## Bottom flux in trenches and round vias

### Premises and notation

Two features are treated, each with vertical walls, a flat bottom and depth $h$:

- a trench of width $w$ and infinite length, with all rates taken per unit length;
- a round via of diameter $w=2r$.

The aspect ratio of both is $\alpha=h/w>0$.

1. **Cosine flux.** The opening receives the total flux $J$ (atoms per area and time), uniform over its area. The part travelling into the solid angle $d\Omega$ at angle $\theta$ from the downward normal is
$$dJ=\frac{J}{\pi}\cos\theta\,d\Omega,\qquad 0\le\theta<\frac{\pi}{2}.$$
Its integral over the hemisphere is $J$.
2. **Straight flight.** Atoms do not collide inside the feature.
3. **Unit sticking.** An atom stays where it first hits.
4. **Fixed geometry.** The deposit does not change $h$ or $w$.

Let $F_t$ and $F_v$ be the fractions of entering atoms that reach the bottom of the trench and of the via. Opening and bottom have equal areas, so each fraction is also the mean bottom flux divided by $J$.

**Claim.**
$$F_t=\sqrt{1+\alpha^2}-\alpha,\qquad F_v=F_t^2 .$$

### Step 1: reduction to an overlap

An atom entering at polar angle $\theta$ is displaced sideways by $h\tan\theta$ when it reaches the depth $h$. It hits the bottom exactly when this displaced point lies inside the bottom outline:

- If the point lies outside, the atom has met a wall first.
- If it lies inside, the sideways position has moved along a straight segment between two points of the cross-section. The cross-section is convex, so the whole segment lies in it and no wall is met.

For one direction, the fraction reaching the bottom is therefore the overlap of the opening with a copy of itself shifted by the sideways displacement, divided by the opening area. Averaging this overlap over the cosine flux gives $F_t$ and $F_v$.

### Step 2: the trench

Let $x$ run across the trench, $y$ along it and $z$ downward. Write the flight direction as
$$\mathbf n=(\sin\varphi\cos\psi,\ \sin\psi,\ \cos\varphi\cos\psi),$$
with $\varphi$ and $\psi$ both between $-\pi/2$ and $\pi/2$. Then $d\Omega=\cos\psi\,d\psi\,d\varphi$ and $\cos\theta=\cos\varphi\cos\psi$.

Motion along $y$ does not affect whether a wall is hit, so $\psi$ is integrated out. The distribution of the projected angle $\varphi$ is
$$p(\varphi)=\frac{\cos\varphi}{\pi}\int_{-\pi/2}^{\pi/2}\cos^2\psi\,d\psi=\frac{\cos\varphi}{2}.$$

The shift across the trench is $h\tan\varphi$. Two intervals of length $w$ with this relative shift overlap in the fraction
$$1-\frac{h|\tan\varphi|}{w}=1-\alpha|\tan\varphi|$$
as long as this is positive, and in zero otherwise. The limit is $\varphi_m$ with $\tan\varphi_m=1/\alpha$. Both signs of $\varphi$ contribute equally:
$$F_t=\int_0^{\varphi_m}\cos\varphi\,(1-\alpha\tan\varphi)\,d\varphi
=\sin\varphi_m-\alpha(1-\cos\varphi_m).$$

From $\tan\varphi_m=1/\alpha$ follow $\sin\varphi_m=1/\sqrt{1+\alpha^2}$ and $\cos\varphi_m=\alpha/\sqrt{1+\alpha^2}$. Hence
$$F_t=\frac{1+\alpha^2}{\sqrt{1+\alpha^2}}-\alpha=\sqrt{1+\alpha^2}-\alpha .$$

### Step 3: the via as a single integral

**Overlap.** Two discs of radius $r$ have their centres a distance $h\tan\theta$ apart. Define
$$u=\frac{h\tan\theta}{2r}=\alpha\tan\theta .$$
For $u\le1$ the common area consists of two equal circular segments, each cut off by a chord at distance $ur$ from a centre. One segment has the area $2r^2\int_u^1\sqrt{1-q^2}\,dq$. Division of the two segments by $\pi r^2$ gives the overlap fraction
$$g(u)=\frac{4}{\pi}\int_u^1\sqrt{1-q^2}\,dq,\qquad g(0)=1,\quad g(1)=0,$$
$$g'(u)=-\frac{4}{\pi}\sqrt{1-u^2}.$$
For $u>1$ the overlap is zero.

**Angles.** Integration of the cosine flux over azimuth gives the polar-angle density $2\sin\theta\cos\theta$. The fraction of atoms with polar angle below $\theta$ is therefore
$$S=\sin^2\theta=\frac{\tan^2\theta}{1+\tan^2\theta}=\frac{u^2}{\alpha^2+u^2}.$$

**Average.** Integrate by parts:
$$F_v=\int_{u=0}^{u=1}g\,dS=\Big[gS\Big]_0^1-\int_0^1 S\,g'(u)\,du .$$
The boundary term vanishes because $S=0$ at $u=0$ and $g=0$ at $u=1$. Thus
$$F_v=\frac{4}{\pi}\int_0^1\frac{u^2\sqrt{1-u^2}}{\alpha^2+u^2}\,du .$$

### Step 4: evaluation of the via integral

Use $u^2/(\alpha^2+u^2)=1-\alpha^2/(\alpha^2+u^2)$ and $\int_0^1\sqrt{1-u^2}\,du=\pi/4$:
$$F_v=1-\frac{4\alpha^2}{\pi}K,\qquad K=\int_0^1\frac{\sqrt{1-u^2}}{\alpha^2+u^2}\,du .$$

Substitute $u=\sin t$ and write $\cos^2t=(1+\alpha^2)-(\alpha^2+\sin^2t)$:
$$K=\int_0^{\pi/2}\frac{\cos^2t}{\alpha^2+\sin^2t}\,dt
=(1+\alpha^2)\int_0^{\pi/2}\frac{dt}{\alpha^2+\sin^2t}-\frac{\pi}{2}.$$

With $q=\tan t$, $dt=dq/(1+q^2)$ and $\sin^2t=q^2/(1+q^2)$, the remaining integral becomes
$$\int_0^\infty\frac{dq}{\alpha^2+(1+\alpha^2)q^2}=\frac{\pi}{2\alpha\sqrt{1+\alpha^2}}.$$

Therefore
$$K=\frac{\pi}{2}\left(\frac{\sqrt{1+\alpha^2}}{\alpha}-1\right),$$
$$F_v=1+2\alpha^2-2\alpha\sqrt{1+\alpha^2}=\left(\sqrt{1+\alpha^2}-\alpha\right)^2=F_t^2 .$$
This proves the claim.

### Step 5: consequences

**Limits.** Multiplying and dividing $F_t$ by $\sqrt{1+\alpha^2}+\alpha$ gives
$$F_t=\frac{1}{\sqrt{1+\alpha^2}+\alpha}.$$

| Limit | Trench | Via |
|---|---|---|
| $\alpha\to0$ | $F_t=1-\alpha+O(\alpha^2)$ | $F_v=1-2\alpha+O(\alpha^2)$ |
| $\alpha\to\infty$ | $F_t\sim 1/(2\alpha)$ | $F_v\sim 1/(4\alpha^2)$ |

**Inversion.** The two forms of $F_t$ give $1/F_t-F_t=2\alpha$. A required bottom fraction $f$, with $0<f<1$, fixes the aspect ratio:
$$\alpha_{\text{trench}}=\frac{1}{2}\left(\frac1f-f\right),\qquad
\alpha_{\text{via}}=\frac{1}{2}\left(\frac{1}{\sqrt f}-\sqrt f\right).$$

The fraction of entering atoms that reach the bottom is plotted against the aspect ratio $\alpha$ for the trench and the via, together with the limits for large $\alpha$. The via curve lies below the trench curve throughout and falls twice as steeply on the logarithmic axes at large $\alpha$. Both curves approach their limits from below.

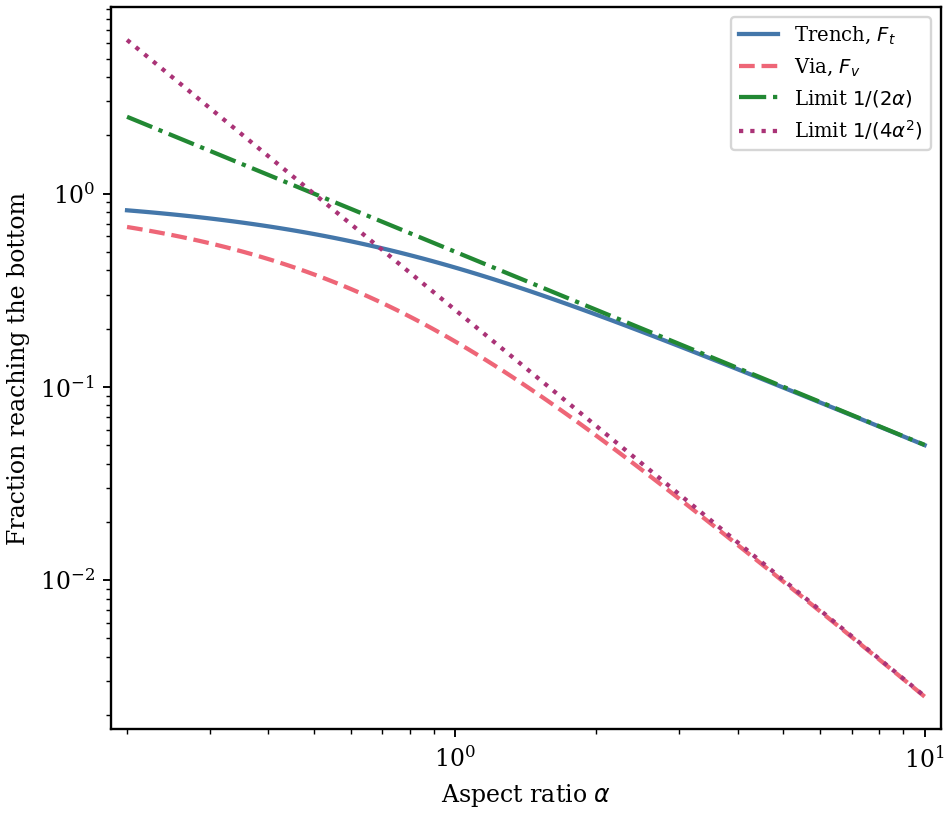

**Sidewalls.** Every entering atom moves downward and sticks at its first hit, so the fractions $1-F_t$ and $1-F_v$ land on the walls. The ratio of opening area to wall area is $w/(h+h)=1/(2\alpha)$ for the trench and $\pi r^2/(2\pi rh)=1/(4\alpha)$ for the via. The mean wall fluxes are
$$\frac{\bar J_{\text{wall},t}}{J}=\frac{1-F_t}{2\alpha},\qquad
\frac{\bar J_{\text{wall},v}}{J}=\frac{1-F_v}{4\alpha}.$$

**Mean and centre.** The rate from an opening element $dS_1$ to a bottom element $dS_2$ at distance $R$ is
$$\frac{J}{\pi}\,\frac{\cos^2\theta}{R^2}\,dS_1\,dS_2 ,$$
because both elements are horizontal. Seen from $dS_2$, the element $dS_1$ fills the solid angle $\cos\theta\,dS_1/R^2$. The local bottom flux is thus $(J/\pi)\int\cos\theta\,d\Omega$ over the solid angle of the visible opening.

From the bottom centre, the via opening covers polar angles up to $\theta_c$, and the trench opening covers projected angles up to $\theta_c$ on either side, with $\tan\theta_c=1/(2\alpha)$. The angular densities derived above for the via and the trench give
$$\frac{J_{c,t}}{J}=\sin\theta_c=\frac{1}{\sqrt{1+4\alpha^2}},\qquad
\frac{J_{c,v}}{J}=\sin^2\theta_c=\frac{1}{1+4\alpha^2}.$$
The square relation holds at the centre too, but with a different function of $\alpha$. Since $\sqrt{1+\alpha^2}>\alpha$,
$$\frac{1}{F_v}=1+2\alpha^2+2\alpha\sqrt{1+\alpha^2}>1+4\alpha^2 ,$$
so the mean bottom flux of the via is below its centre flux. Taking square roots gives the same ordering for the trench.

### Numerical illustration: Au in etched Si holes

Model: round holes in Si, 10 µm deep and 5 µm wide, receive evaporated Au under the premises above. The cosine distribution and unit sticking are assumptions about this Au flux. The flat, unshadowed top surface receives the same flux $J$ and collects an assumed thickness of 100 nm. The deposit has the same atomic density everywhere, so mean thickness is proportional to mean flux.

The aspect ratio is $\alpha=$ 2. A long trench of the same depth and width is listed for comparison.

| Quantity | Trench | Round hole |
|---|---|---|
| Fraction reaching the bottom | 0.236 | 0.0557 |
| Fraction landing on the walls | 0.764 | 0.944 |
| Mean bottom thickness (nm) | 23.6 | 5.57 |
| Bottom-centre thickness (nm) | 24.3 | 5.88 |
| Mean wall thickness (nm) | 19.1 | 11.8 |

The bottom fraction of the hole is the square of the trench value. In this model the mean Au thickness on the hole bottom, 5.57 nm, is smaller than the mean thickness on its wall, 11.8 nm.